\section*{Reaction orders of HCl etching of silicon in hydrogen}

\subsection*{Premises}

I consider a flat silicon surface at a fixed temperature under a mixture of HCl and H$_2$ with partial pressures $P_{\rm HCl}$ and $P_{\rm H_2}$. My premises are the following.

\begin{enumerate}
\item[P1.] The gas is ideal and has the temperature of the surface. Both partial pressures are positive, constant in time and taken at the surface, so that transport through the gas does not enter.

\item[P2.] The surface has $N_s$ equivalent sites per unit area. A site is vacant (written $*$), holds one H atom (H$^*$) or holds one Cl atom (Cl$^*$). The fractions of sites in these states, the coverages, obey
\begin{equation}
\theta_*+\theta_{\rm H}+\theta_{\rm Cl}=1 .
\label{eq:sites}
\end{equation}

\item[P3.] The adatoms do not interact, apart from excluding each other from a site, and they hop quickly enough to be distributed at random. The probability of finding given occupants on two neighbouring sites is then the product of their coverages, and the rate constants do not depend on coverage.

\item[P4.] The chemistry consists of three steps, each obeying mass action:
\begin{equation}
\begin{aligned}
&\text{step 1:} & {\rm H_2(g)}+2* &\rightleftharpoons 2\,{\rm H}^*,\\
&\text{step 2:} & {\rm HCl(g)}+2* &\rightleftharpoons {\rm H}^*+{\rm Cl}^*,\\
&\text{step 3:} & {\rm Si(s)}+2\,{\rm Cl}^* &\rightarrow {\rm SiCl_2(g)}+2* .
\end{aligned}
\label{eq:steps}
\end{equation}

\item[P5.] The gas flow carries SiCl$_2$ away, so that step 3 has no reverse. Removing a silicon atom uncovers the silicon beneath it and leaves $N_s$ unchanged.

\item[P6.] The coverages are stationary.

\item[P7.] Step 3 is slow, in the sense that the net rates of steps 1 and 2 are small compared with their one-way rates. I therefore treat these two steps as equilibrated.
\end{enumerate}

I count the etch rate $v$ as the thickness removed per unit time, positive for etching. I define each reaction order as a logarithmic derivative at fixed temperature and at fixed partial pressure of the other gas:
\begin{equation}
n_{\rm HCl}=\left(\frac{\partial\ln v}{\partial\ln P_{\rm HCl}}\right)_{P_{\rm H_2}},
\qquad
n_{\rm H_2}=\left(\frac{\partial\ln v}{\partial\ln P_{\rm H_2}}\right)_{P_{\rm HCl}} .
\label{eq:def}
\end{equation}
For a power law these derivatives are its exponents, and a negative order means inhibition.

\subsection*{Balances of hydrogen and chlorine}

Let $r_1$, $r_2$ and $r_3$ be the net numbers of events per site and per unit time, counted from left to right in \eqref{eq:steps}. Each event involves two neighbouring sites, so by P3 and P4 each one-way rate contains a product of two coverages:
\begin{equation}
\begin{aligned}
r_1&=k_1P_{\rm H_2}\theta_*^2-k_{-1}\theta_{\rm H}^2,\\
r_2&=k_2P_{\rm HCl}\theta_*^2-k_{-2}\theta_{\rm H}\theta_{\rm Cl},\\
r_3&=k_d\theta_{\rm Cl}^2 .
\end{aligned}
\label{eq:rates}
\end{equation}
I absorb the number of neighbours of a site, and the unit activity of solid silicon, into the positive rate constants. The constants $k_{-1}$, $k_{-2}$ and $k_d$ are inverse times, and $k_1$ and $k_2$ are inverse times per unit pressure.

Step 1 makes two H adatoms, step 2 makes one adatom of each kind, and step 3 consumes two Cl adatoms. Hence
\begin{equation}
\frac{d\theta_{\rm H}}{dt}=2r_1+r_2,\qquad
\frac{d\theta_{\rm Cl}}{dt}=r_2-2r_3 .
\label{eq:balance}
\end{equation}
By P6 both derivatives vanish, which gives
\begin{equation}
r_2=2r_3,\qquad r_1=-r_3 .
\label{eq:steady}
\end{equation}
For each silicon atom removed, two HCl molecules are taken up and one H$_2$ molecule is released, so the net reaction is ${\rm Si}+2\,{\rm HCl}\rightarrow{\rm SiCl_2}+{\rm H_2}$.

The surface loses $N_sr_3$ silicon atoms per unit area and time. With $\rho$ the number of silicon atoms per unit volume of the crystal, removing one atom per site lowers the surface by $\ell=N_s/\rho$, and
\begin{equation}
v=\ell r_3=v_{\max}\theta_{\rm Cl}^2,\qquad v_{\max}=\ell k_d .
\label{eq:v}
\end{equation}
Since $v_{\max}$ does not contain the pressures, the orders follow from the pressure dependence of $\theta_{\rm Cl}$.

\subsection*{Equilibrated coverages and the rate law}

Using P7, I equate the forward and backward terms of $r_1$ and of $r_2$ in \eqref{eq:rates}. With the equilibrium constants $K_1=k_1/k_{-1}$ and $K_2=k_2/k_{-2}$, both inverse pressures, I get
\begin{equation}
\theta_{\rm H}^2=K_1P_{\rm H_2}\theta_*^2,\qquad
\theta_{\rm H}\theta_{\rm Cl}=K_2P_{\rm HCl}\theta_*^2 .
\label{eq:equil}
\end{equation}
The positive square root of the first relation fixes $\theta_{\rm H}/\theta_*$. Dividing the second relation by $\theta_*^2$ and then by this ratio fixes $\theta_{\rm Cl}/\theta_*$:
\begin{equation}
a\equiv\frac{\theta_{\rm H}}{\theta_*}=\sqrt{K_1P_{\rm H_2}},\qquad
b\equiv\frac{\theta_{\rm Cl}}{\theta_*}=\frac{K_2P_{\rm HCl}}{\sqrt{K_1P_{\rm H_2}}} .
\label{eq:ab}
\end{equation}
Hydrogen stands in the denominator of $b$ because H adatoms remove Cl adatoms through the reverse of step 2.

Inserting $\theta_{\rm H}=a\theta_*$ and $\theta_{\rm Cl}=b\theta_*$ into \eqref{eq:sites} gives $\theta_*(1+a+b)=1$, so that
\begin{equation}
\theta_*=\frac1D,\qquad \theta_{\rm H}=\frac aD,\qquad \theta_{\rm Cl}=\frac bD,\qquad D=1+a+b .
\label{eq:cover}
\end{equation}
I put $\theta_{\rm Cl}$ into \eqref{eq:v}, multiply numerator and denominator of $b/D$ by $a$, and use $ab=K_2P_{\rm HCl}$. The rate law is
\begin{equation}
v=v_{\max}\frac{b^2}{D^2}
=v_{\max}\left(\frac{K_2P_{\rm HCl}}{\sqrt{K_1P_{\rm H_2}}+K_1P_{\rm H_2}+K_2P_{\rm HCl}}\right)^{2}.
\label{eq:law}
\end{equation}
The three terms of the last denominator are $a$, $a^2$ and $ab$. They stand in the ratio $\theta_*:\theta_{\rm H}:\theta_{\rm Cl}$, so the largest term identifies the most abundant state of a site.

\subsection*{The three limiting surfaces}

\paragraph{Nearly bare surface.} Here $a\ll1$ and $b\ll1$, that is, $K_2P_{\rm HCl}\ll\sqrt{K_1P_{\rm H_2}}\ll1$. Then $D\to1$ and $\theta_{\rm Cl}\to b$, and the rate tends to
\begin{equation}
v_*=v_{\max}b^2=v_{\max}\frac{K_2^2}{K_1}\,\frac{P_{\rm HCl}^2}{P_{\rm H_2}} .
\label{eq:bare}
\end{equation}
The orders are $2$ in HCl and $-1$ in H$_2$. They are the stoichiometric numbers of the equilibrium that makes a chlorine pair from vacant sites, which is twice step 2 minus step 1:
\begin{equation}
2\,{\rm HCl}+2*\rightleftharpoons2\,{\rm Cl}^*+{\rm H_2} .
\label{eq:net1}
\end{equation}
Hydrogen thus inhibits etching even when it occupies a vanishing fraction of the sites, because it shifts this equilibrium to the left.

\paragraph{Hydrogen-covered surface.} Here $a\gg1$ and $a\gg b$, that is, $K_1P_{\rm H_2}$ is large compared with both $1$ and $K_2P_{\rm HCl}$. Then $D\to a$ and $\theta_{\rm Cl}\to b/a$, and the rate tends to
\begin{equation}
v_{\rm H}=v_{\max}\frac{b^2}{a^2}=v_{\max}\frac{K_2^2}{K_1^2}\,\frac{P_{\rm HCl}^2}{P_{\rm H_2}^2} .
\label{eq:hcov}
\end{equation}
The orders are $2$ in HCl and $-2$ in H$_2$. The factor by which \eqref{eq:hcov} differs from \eqref{eq:bare} is $1/a^2=1/(K_1P_{\rm H_2})$, the limiting probability $\theta_*^2$ that two sites are vacant. The chlorine pair now has to displace two H adatoms, and the equilibrium that makes it is twice step 2 minus twice step 1:
\begin{equation}
2\,{\rm HCl}+2\,{\rm H}^*\rightleftharpoons2\,{\rm Cl}^*+2\,{\rm H_2} .
\label{eq:net2}
\end{equation}
One of the two inverse powers of $P_{\rm H_2}$ therefore comes from the removal of chlorine, and the other from the blocking of sites.

\paragraph{Chlorine-saturated surface.} Here $b\gg1$ and $b\gg a$, that is, $K_2P_{\rm HCl}$ is large compared with both $\sqrt{K_1P_{\rm H_2}}$ and $K_1P_{\rm H_2}$. Then $D\to b$ and $\theta_{\rm Cl}\to1$, and the rate tends to
\begin{equation}
v_{\rm Cl}=v_{\max} .
\label{eq:sat}
\end{equation}
Both orders are zero, because the reactant of step 3 already fills the surface.

\paragraph{Distance from the limits.} Comparing \eqref{eq:law} with the three limiting expressions, and using \eqref{eq:cover}, I find at any pair of pressures
\begin{equation}
v=\theta_*^2\,v_*=\theta_{\rm H}^2\,v_{\rm H}=\theta_{\rm Cl}^2\,v_{\rm Cl} .
\label{eq:dist}
\end{equation}
Each limiting law thus overestimates the rate by the inverse square of the coverage that it sets to one. Solving \eqref{eq:dist} for the three coverages and adding them according to \eqref{eq:sites} gives
\begin{equation}
v^{-1/2}=v_*^{-1/2}+v_{\rm H}^{-1/2}+v_{\rm Cl}^{-1/2},
\label{eq:sum}
\end{equation}
so the smallest of the three limiting rates makes the largest contribution to this sum.

\subsection*{Orders at arbitrary coverage}

I take the logarithm of the first form of \eqref{eq:law}, which is $\ln v=\ln v_{\max}+2\ln b-2\ln D$. From $dD=a\,d\ln a+b\,d\ln b$ and \eqref{eq:cover} I have $d\ln D=\theta_{\rm H}\,d\ln a+\theta_{\rm Cl}\,d\ln b$. At fixed temperature, therefore,
\begin{equation}
d\ln v=2(1-\theta_{\rm Cl})\,d\ln b-2\theta_{\rm H}\,d\ln a .
\label{eq:dlnv}
\end{equation}
The definitions \eqref{eq:ab} give
\begin{equation}
d\ln a=\tfrac12\,d\ln P_{\rm H_2},\qquad
d\ln b=d\ln P_{\rm HCl}-\tfrac12\,d\ln P_{\rm H_2} .
\label{eq:dlnab}
\end{equation}
I substitute these into \eqref{eq:dlnv} and collect the coefficient of each pressure. With $1-\theta_{\rm Cl}=\theta_*+\theta_{\rm H}$, the orders defined in \eqref{eq:def} are
\begin{equation}
\boxed{\;
\begin{aligned}
n_{\rm HCl}&=2(1-\theta_{\rm Cl})=2\theta_*+2\theta_{\rm H},\\
n_{\rm H_2}&=-(1-\theta_{\rm Cl})-\theta_{\rm H}=-\theta_*-2\theta_{\rm H}.
\end{aligned}\;}
\label{eq:orders}
\end{equation}
This result and the rate law \eqref{eq:law} hold under P1 to P7.

The pair $(n_{\rm HCl},n_{\rm H_2})$ is the average of the three limiting pairs $(2,-1)$, $(2,-2)$ and $(0,0)$, with the weights $\theta_*$, $\theta_{\rm H}$ and $\theta_{\rm Cl}$. It lies inside the triangle that has these pairs as corners. I can invert \eqref{eq:orders} to obtain the coverages from the orders:
\begin{equation}
\theta_{\rm Cl}=1-\tfrac12n_{\rm HCl},\qquad
\theta_*=n_{\rm HCl}+n_{\rm H_2},\qquad
\theta_{\rm H}=-n_{\rm H_2}-\tfrac12n_{\rm HCl} .
\label{eq:invert}
\end{equation}
All three coverages are positive, so
\begin{equation}
0<n_{\rm HCl}<2,\qquad \tfrac12n_{\rm HCl}<-n_{\rm H_2}<n_{\rm HCl} .
\label{eq:triangle}
\end{equation}
A pair of orders that violates these inequalities is incompatible with the premises. The HCl order depends on $\theta_{\rm Cl}$ alone, so it takes the hydrogen order to distinguish a bare surface from a hydrogen-covered one.

\subsection*{Changing the total pressure or the composition}

I write $P_{\rm HCl}=xP$ and $P_{\rm H_2}=(1-x)P$, with $P$ the total pressure and $x$ the mole fraction of HCl. At fixed $x$ the logarithms of both partial pressures change by $d\ln P$, and the chain rule gives
\begin{equation}
\left(\frac{\partial\ln v}{\partial\ln P}\right)_x=n_{\rm HCl}+n_{\rm H_2}=\theta_* .
\label{eq:total}
\end{equation}
The order in total pressure equals the vacant fraction. The rate is proportional to $P$ on a nearly bare surface and independent of $P$ on a full one, whichever adatom fills it. Raising $P$ does not change which adatom is the more abundant, since
\begin{equation}
\frac{\theta_{\rm Cl}}{\theta_{\rm H}}=\frac ba=\frac{K_2}{K_1}\,\frac{x}{1-x}
\label{eq:ratio}
\end{equation}
does not contain $P$.

At fixed $P$, adding HCl displaces hydrogen, with $d\ln P_{\rm H_2}=-[x/(1-x)]\,d\ln x$. Hence
\begin{equation}
\left(\frac{\partial\ln v}{\partial\ln x}\right)_P=n_{\rm HCl}-\frac{x}{1-x}\,n_{\rm H_2} .
\label{eq:comp}
\end{equation}
Because $n_{\rm H_2}$ is negative, this slope exceeds $n_{\rm HCl}$. It equals $2+x/(1-x)$ in the bare limit and $2/(1-x)$ in the hydrogen-covered limit, and both values tend to $2$ as the HCl is diluted.

\subsection*{How slow the desorption has to be}

To turn P7 into a condition on the rate constants, I drop it and solve \eqref{eq:steady} under P1 to P6. I mark the resulting quantities with the superscript ``ss'', and keep $a$, $b$ and the unmarked quantities as the functions of pressure given by \eqref{eq:ab}, \eqref{eq:cover} and \eqref{eq:law}. I introduce two positive factors $\xi$ and $\eta$ by
\begin{equation}
\frac{\theta_{\rm H}^{\rm ss}}{\theta_*^{\rm ss}}=a\xi,\qquad
\frac{\theta_{\rm Cl}^{\rm ss}}{\theta_*^{\rm ss}}=b\eta ,
\label{eq:xieta}
\end{equation}
so that equilibrium corresponds to $\xi=\eta=1$. I insert \eqref{eq:rates} into \eqref{eq:steady}, divide by $(\theta_*^{\rm ss})^2$, and use $k_1P_{\rm H_2}=k_{-1}a^2$ and $k_2P_{\rm HCl}=k_{-2}ab$:
\begin{equation}
k_{-1}a^2(1-\xi^2)=-k_db^2\eta^2,\qquad
k_{-2}ab\,(1-\xi\eta)=2k_db^2\eta^2 .
\label{eq:full}
\end{equation}
The rate constants enter through two combinations,
\begin{equation}
\epsilon_1=\frac{k_d}{k_{-1}}\left(\frac ba\right)^2,\qquad
\epsilon_2=\frac{2k_d}{k_{-2}}\,\frac ba .
\label{eq:eps}
\end{equation}
They are the net rates $r_3$ and $2r_3$ that etching demands of steps 1 and 2, each divided by the one-way desorption rate of that step and evaluated at the equilibrium coverages. In these terms \eqref{eq:full} reads
\begin{equation}
\xi^2=1+\epsilon_1\eta^2,\qquad \xi\eta+\epsilon_2\eta^2=1 .
\label{eq:scaled}
\end{equation}
Dividing both equations by $\eta^2$ and writing $w=\xi/\eta$, I obtain
\begin{equation}
w^2=\eta^{-2}+\epsilon_1,\qquad w+\epsilon_2=\eta^{-2} .
\label{eq:weq}
\end{equation}
Eliminating $\eta^{-2}$ leaves $w^2-w=\epsilon$, where $\epsilon=\epsilon_1+\epsilon_2$. The two roots have the product $-\epsilon$, so one of them is positive:
\begin{equation}
w=\tfrac12\left(1+\sqrt{1+4\epsilon}\right),\qquad \eta^{-1}=\sqrt{w+\epsilon_2} .
\label{eq:w}
\end{equation}
The site balance gives $1/\theta_{\rm Cl}^{\rm ss}=(1+a\xi+b\eta)/(b\eta)$, and therefore
\begin{equation}
\frac1{\theta_{\rm Cl}^{\rm ss}}=1+\frac{\sqrt{w+\epsilon_2}+aw}{b},\qquad
v^{\rm ss}=v_{\max}\left(\theta_{\rm Cl}^{\rm ss}\right)^2 .
\label{eq:ss}
\end{equation}
For $\epsilon\to0$ I have $w\to1$ and recover \eqref{eq:law}.

For finite $\epsilon$ I bound the difference. Equation \eqref{eq:w} shows that $w\ge1$ and $\eta^{-1}\ge1$, and the first of equations \eqref{eq:weq} shows that $\eta^{-1}\le w$. The numerator $\sqrt{w+\epsilon_2}+aw$ thus lies between $1+a$ and $(1+a)w$. I multiply the first of equations \eqref{eq:ss} by $\theta_{\rm Cl}$ and use $\theta_{\rm Cl}(1+a)/b=1-\theta_{\rm Cl}$, together with $w-1=\epsilon/w\le\epsilon$:
\begin{equation}
1\le\frac{\theta_{\rm Cl}}{\theta_{\rm Cl}^{\rm ss}}\le1+(w-1)(1-\theta_{\rm Cl})\le1+\epsilon(1-\theta_{\rm Cl}) .
\label{eq:thbound}
\end{equation}
The ratio $v^{\rm ss}/v$ is the inverse square of $\theta_{\rm Cl}/\theta_{\rm Cl}^{\rm ss}$. A convex function lies above its tangent, so $(1+y)^{-2}\ge1-2y$ for $y\ge0$, and with \eqref{eq:orders} I arrive at
\begin{equation}
0\le1-\frac{v^{\rm ss}}{v}\le2(1-\theta_{\rm Cl})\,\epsilon=n_{\rm HCl}\,\epsilon .
\label{eq:bound}
\end{equation}
The quantitative form of P7 is therefore $\epsilon\ll1$, and the steady-state rate falls short of \eqref{eq:law} by a fraction of at most $n_{\rm HCl}\epsilon$.

By \eqref{eq:ratio} and \eqref{eq:eps}, $\epsilon$ grows with the HCl fraction and is independent of the total pressure. An equilibrated chlorine-saturated surface needs both $b/a\gg1$ and $\epsilon\ll1$, so its composition must lie in the window
\begin{equation}
1\ll\frac ba\ll\min\left(\sqrt{\frac{k_{-1}}{k_d}},\;\frac{k_{-2}}{2k_d}\right).
\label{eq:window}
\end{equation}

\subsection*{Numerical illustration: a source-drain recess at 850\,$^\circ$C}

I etch a source-drain recess to a depth of $d=30$~nm at 850\,$^\circ$C, with $P_{\rm HCl}=150$~Pa and $P_{\rm H_2}=5000$~Pa. I model the floor of the recess as a flat surface that obeys P1 to P6 throughout the etch. For this temperature I assume the model parameters $K_1=0.0001$~Pa$^{-1}$, $K_2=0.002$~Pa$^{-1}$, $k_{-1}=10000$~s$^{-1}$, $k_{-2}=5000$~s$^{-1}$, $k_d=10$~s$^{-1}$ and $\ell=0.14$~nm. The numbers that follow are results of this model, not data on silicon.

Equation \eqref{eq:ab} gives $a=0.707$ and $b=0.424$, and \eqref{eq:cover} gives
\begin{equation}
\theta_*=0.469,\qquad \theta_{\rm H}=0.332,\qquad \theta_{\rm Cl}=0.199 .
\end{equation}
With $v_{\max}=1.40$~nm/s, the rate law \eqref{eq:law} yields $v=0.0555$~nm/s, and the recess takes $d/v=541$~s. No state occupies as much as half of the sites. By \eqref{eq:dist}, the bare, hydrogen-covered and chlorine-saturated laws would overestimate the rate by factors of 4.54, 9.09 and 25.2, respectively. The orders \eqref{eq:orders} are
\begin{equation}
n_{\rm HCl}=1.602,\qquad n_{\rm H_2}=-1.133,
\end{equation}
and their sum, the order in total pressure, is 0.469.

To check P7, I evaluate \eqref{eq:eps} and find $\epsilon_1=0.036\,\%$ and $\epsilon_2=0.24\,\%$. The bound \eqref{eq:bound} allows the steady-state rate to lie up to 0.442\,\% below $v$, and the solution \eqref{eq:ss} lies 0.423\,\% below it. The logarithmic derivatives of that solution are 1.598 for HCl and -1.129 for H$_2$, each within one percent of the equilibrium order.

According to \eqref{eq:law}, doubling $P_{\rm HCl}$ multiplies the rate by 2.78, which is less than the factor $4$ of a second-order law because the chlorine coverage rises. Doubling $P_{\rm H_2}$ multiplies it by 0.429, between the factor $1/2$ of the bare surface and the factor $1/4$ of the hydrogen-covered one.

The rate law \eqref{eq:law} passes smoothly between its limits, as I show by plotting it against $P_{\rm H_2}$ at $P_{\rm HCl}=150$~Pa with the parameters above: on logarithmic axes its slope is $n_{\rm H_2}$, and it steepens toward $-2$ while the curve stays below all three limiting laws. The bare law is the smallest of the three only between 900 and 10000~Pa, a range that contains the recess etch but is too narrow for $v$ to come close to $v_*$. The steady-state rate \eqref{eq:ss} separates from $v$ only at the lowest hydrogen pressures, where $\epsilon$ is no longer small.

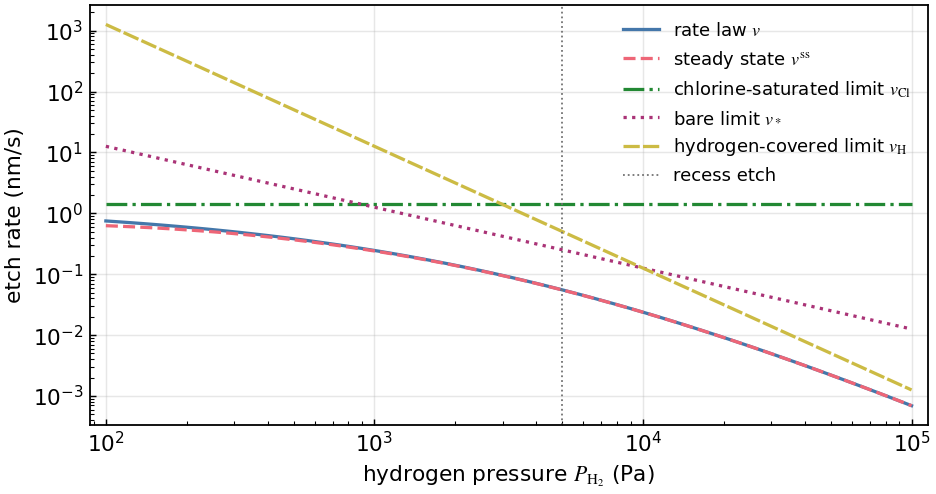

At a fixed etch time the depth is proportional to $v$, so to first order in small pressure changes
\begin{equation}
\frac{\delta d}{d}=n_{\rm HCl}\frac{\delta P_{\rm HCl}}{P_{\rm HCl}}+n_{\rm H_2}\frac{\delta P_{\rm H_2}}{P_{\rm H_2}} .
\end{equation}
To this order, keeping the model recess within 1~nm of its target depth requires me to hold $P_{\rm HCl}$ within 2.1\,\% at fixed $P_{\rm H_2}$, or $P_{\rm H_2}$ within 2.9\,\% at fixed $P_{\rm HCl}$, or the total pressure within 7.1\,\% at fixed composition.